# Comments on the three-phase capacitance micromotor: what changes when one condition changes

**The setting.** A top-drive micromotor has segmented electrodes above its rotor, joined into three phases $j=0,1,2$. The rotor is grounded. With $x_j=2\pi j/3$, the phase capacitances and voltages are

$$C_j=C_a+C_1\cos(n\theta-x_j),\qquad V_j=V\cos(\omega t-2x_j),$$

where $C_a>C_1>0$, $\theta$ is the rotor angle and $n$ is the number of capacitance periods per turn. Ideal sources impose the voltages, and capacitances between electrodes do not depend on $\theta$. Positive torque acts towards increasing $\theta$. The result under comment is

$$T=-T_m\sin(n\theta-2\omega t),\qquad T_m=\tfrac38\,nC_1V^2,\qquad \Omega=\frac{2\omega}{n}.$$

**The question.** The motor runs in synchronism against a viscous load $b\Omega$. One condition is changed at a time:

- (a) the voltage amplitude rises by 20 %;
- (b) the drive frequency doubles;
- (c) the voltages of phases 1 and 2 are exchanged;
- (d) a constant bias of 5 V is added to all three voltages;
- (e) phase 0 is grounded;
- (f) the rotor is disconnected from ground.

What happens to speed, pull-out torque, load angle and ripple?

**The model motor.** The drive has $n=8$, $V=$ 100 V and frequency $\omega/2\pi=$ 500 Hz. Assumed parameters are $C_1=$ 4 fF, $C_a=$ 10 fF and $b=$ 6 × 10⁻¹⁴ N m s. All numbers below belong to this model.

## Comments on the result

**At the torque formula: why the sign is plus.** The torque depends on the instantaneous angle and voltages, so it can be found from a small rotation at frozen voltages. During that rotation the sources supply $\sum V_j^2\,dC_j$. The stored energy grows by half of this, and the other half is mechanical work. Hence

$$T=\frac12\sum_j V_j^2\frac{dC_j}{d\theta}=-\frac{nC_1}{2}\sum_j V_j^2\sin(n\theta-x_j).$$

The constant part $C_a$ has dropped out.

**At the sum over phases: a rule that does all the work.** For an integer $p$ and any angle $\psi$,

$$\sin(n\theta-x_j)\cos(\psi-px_j)=\tfrac12\sin\big(n\theta+\psi-(1+p)x_j\big)+\tfrac12\sin\big(n\theta-\psi-(1-p)x_j\big).$$

Summed over the three phases, a term survives if the integer in front of $x_j$ is a multiple of 3; otherwise three equally spaced phasors cancel. Therefore

$$\sum_j\sin(n\theta-x_j)\cos(\psi-px_j)=\begin{cases}\tfrac32\sin(n\theta-\psi), & p\equiv1\pmod 3\\ \tfrac32\sin(n\theta+\psi), & p\equiv2\pmod 3\\ 0, & p\equiv0\pmod 3.\end{cases}$$

Call the first case a forward wave and the second a backward wave.

**At the factor $2\omega$: squaring also changes the phase order.** The squared voltage is

$$V_j^2=\tfrac12V^2+\tfrac12V^2\cos(2\omega t-4x_j).$$

The constant has $p=0$ and gives no net torque. The oscillating part has $p=4\equiv1$, so it gives a forward wave with $\psi=2\omega t$. The prefactor is $\frac12\cdot\frac12\cdot\frac32=\frac38$, which is the stated result. The voltages themselves have $p=2$: their order is backward, while that of their squares is forward.

**At the words “ripple-free”: along which motion?** Write the synchronous motion as $n\theta=2\omega t-\delta$, with constant load angle $\delta$. Then $T=T_m\sin\delta$ contains no time. Below, ripple means the time-dependent part of the torque along this uniform rotation, and in (d) to (f) the rotation is held uniform.

**At the pull-out torque: which load angle is stable?** Steady running requires $T_m\sin\delta=b\Omega$. For a rotor with moment of inertia $J$, a small deviation $\varepsilon$ of $\delta$ obeys

$$J\ddot\varepsilon+b\dot\varepsilon+nT_m\cos\delta\;\varepsilon=0.$$

With $J,b>0$ it decays if $\cos\delta>0$. The stable motoring branch is thus $0<\delta<\pi/2$, and its torque is bounded by $T_m$.

For the model motor, $\Omega=$ 785 rad/s, $T_m=$ 1.20 × 10⁻¹⁰ N m and $b\Omega=$ 4.71 × 10⁻¹¹ N m. The load angle is 23.1°.

## Prediction by reasoning

**(a) Higher voltage.** The speed contains no voltage, so it stays. Pull-out torque grows as $V^2$. The load is unchanged, so the load angle shrinks.

**(b) Higher frequency.** The speed doubles. The pull-out torque contains no frequency, so it stays. The viscous load doubles, and the load angle must grow.

**(c) Exchanged phases.** Exchange turns the lag $2x_j$ into $x_j$, up to full turns. The squares then have $p=2$: a backward wave. The rotor runs at the same speed in the opposite direction.

**(d) Common bias.** A larger mean-square voltage suggests more torque, but the constant $V_0^2$ has $p=0$ and cancels. What remains is the cross term $2V_0V\cos(\omega t-2x_j)$. It has $p=2$ and makes a backward wave at $\omega$. The forward-running rotor sees it as ripple with zero mean.

**(e) Grounded phase.** By symmetry each phase supplies one third of the mean torque, so two thirds remain. The missing phase no longer cancels the pulsations of the other two, and ripple appears.

**(f) Floating rotor.** The rotor takes a potential set by the capacitance-weighted voltages. The weights vary through $C_1$, so the potential is proportional to $C_1/C_a$. Its effect on the torque is found below to be pure ripple.

## Prediction by calculation

**(a) At $V^2$.** The pull-out torque is multiplied by 1.44, giving 1.73 × 10⁻¹⁰ N m. At constant load, $\sin\delta$ is divided by the same factor, and the load angle falls to 15.8°.

**(b) At $\Omega=2\omega/n$.** The new speed is 1570 rad/s. Since $\sin\delta=2b\omega/(nT_m)$, its value doubles, and the load angle rises to 51.8°. The condition $\sin\delta<1$ sets the frequency bound of the stable branch:

$$\omega<\frac{nT_m}{2b}=\frac{3n^2C_1V^2}{16\,b}.$$

For the model this means $\omega/2\pi<$ 1270 Hz. The doubled frequency lies below the bound.

**(c) At the sign of $\omega$.** The torque becomes

$$T=-\tfrac38nC_1V^2\sin(n\theta+2\omega t).$$

The steady speed is $-2\omega/n$. The viscous torque reverses too, so the magnitude of the load angle is unchanged.

**(d) At the square of a sum.** With $V_j=V_0+V\cos(\omega t-2x_j)$, the added torque is

$$\Delta T=-\frac{nC_1}{2}\,2V_0V\,\frac32\sin(n\theta+\omega t)=-\tfrac32nC_1V_0V\sin(n\theta+\omega t).$$

Along the synchronous motion its argument is $3\omega t-\delta$. The ripple therefore has frequency $3\omega$ and relative amplitude

$$\frac{|\Delta T|_{\max}}{T_m}=\frac{4|V_0|}{V}.$$

The bias is 5.0 % of the voltage amplitude, but the ripple is 20 % of the pull-out torque. The effect is first order in $V_0$, and reversing the bias reverses the ripple. Mean torque, speed and load angle stay.

**(e) At the missing term.** Phase 0 alone contributes $-\frac12nC_1V^2\cos^2(\omega t)\sin(n\theta)$. Insert $n\theta=2\omega t-\delta$, expand the product and subtract it from $T_m\sin\delta$:

$$\frac{T}{T_m}=\tfrac23\sin\delta+\tfrac23\sin(2\omega t-\delta)+\tfrac13\sin(4\omega t-\delta).$$

The greatest mean torque falls to 8.00 × 10⁻¹¹ N m. For the same load, $\sin\delta$ must rise by the factor $3/2$, which gives a load angle of 36.1°. The mean load can still be carried, but the torque is no longer positive throughout the cycle. At the moment when $2\omega t-\delta=-\pi/2$,

$$\frac{T}{T_m}=\tfrac13\sin\delta-\tfrac23<0$$

for every $\delta$.

The mean-torque curve is highest with the raised voltage and lowest with phase 0 grounded, so the load line at $\omega$ meets these two at a smaller and a larger load angle than in the original drive. The curves cover the stable motoring branch of the model motor, with $V=$ 120 V for the raised voltage and $V=$ 100 V for the other two. The lower load line belongs to a drive frequency of 500 Hz and the upper one to the doubled frequency, where the original curve is met at a larger load angle.

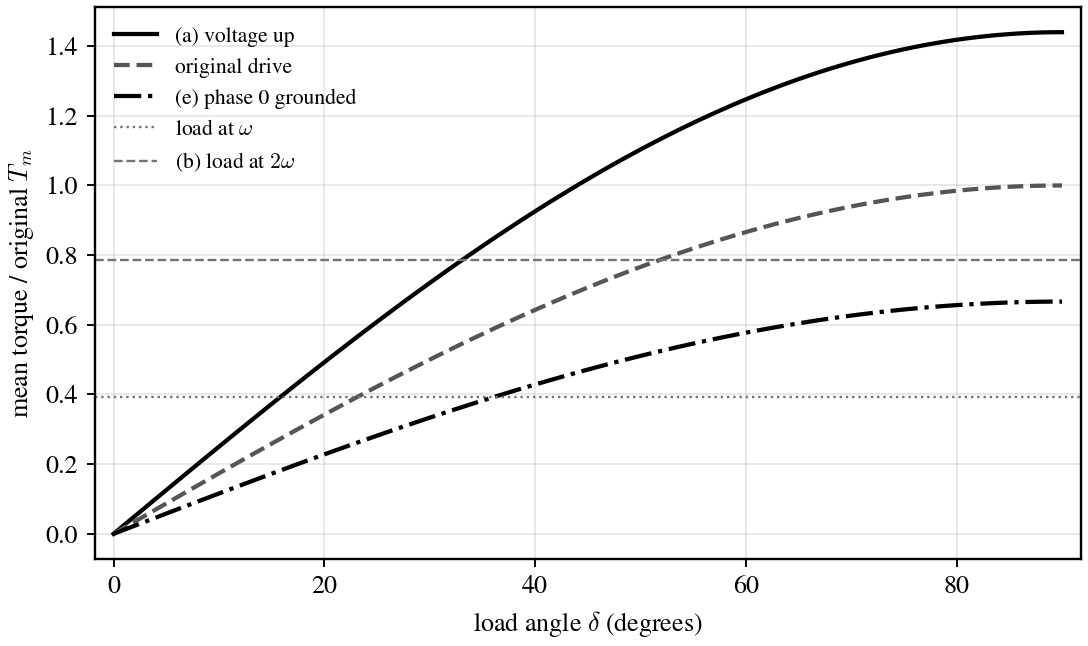

**(f) At the grounded rotor.** Let the floating rotor carry no net charge, and let the three $C_j$ be all its capacitance. Its potential $u$ follows from $\sum C_j(V_j-u)=0$. Since $\sum C_j=3C_a$ and $\sum V_j=0$,

$$u=\frac{\sum_jC_jV_j}{3C_a}=\frac{C_1V}{2C_a}\cos(n\theta+\omega t).$$

The torque uses the voltage differences $V_j-u$. Expand their squares and use $\sum dC_j/d\theta=0$:

$$\Delta T=-u\sum_jV_j\frac{dC_j}{d\theta}=\tfrac38\,n\frac{C_1^2V^2}{C_a}\sin(2n\theta+2\omega t).$$

Along the synchronous motion the argument is $6\omega t-2\delta$. The mean vanishes, and the ripple amplitude relative to $T_m$ is $C_1/C_a$, here 40 %. Speed, mean pull-out torque and load angle stay.

## The answers side by side

Pull-out torque means the greatest mean torque in uniform synchronous rotation. Ripple amplitudes are relative to the original $T_m$.

| Change | Speed | Pull-out torque / N m | Load angle (magnitude) | Ripple |
|---|---|---|---|---|
| none | $\Omega$ | 1.20 × 10⁻¹⁰ | 23.1° | none |
| (a) voltage up | $\Omega$ | 1.73 × 10⁻¹⁰ | 15.8° | none |
| (b) frequency doubled | $2\Omega$ | 1.20 × 10⁻¹⁰ | 51.8° | none |
| (c) phases exchanged | $-\Omega$ | 1.20 × 10⁻¹⁰ | 23.1° | none |
| (d) bias added | $\Omega$ | 1.20 × 10⁻¹⁰ | 23.1° | $4V_0/V$ at $3\omega$ |
| (e) phase 0 grounded | $\Omega$ | 8.00 × 10⁻¹¹ | 36.1° | $2/3$ at $2\omega$, $1/3$ at $4\omega$ |
| (f) rotor floating | $\Omega$ | 1.20 × 10⁻¹⁰ | 23.1° | $C_1/C_a$ at $6\omega$ |

Changes (a) to (c) preserve a single travelling torque wave and alter its height, speed or direction. Changes (d) to (f) add torque components that do not travel with the rotor, and these components are the ripple.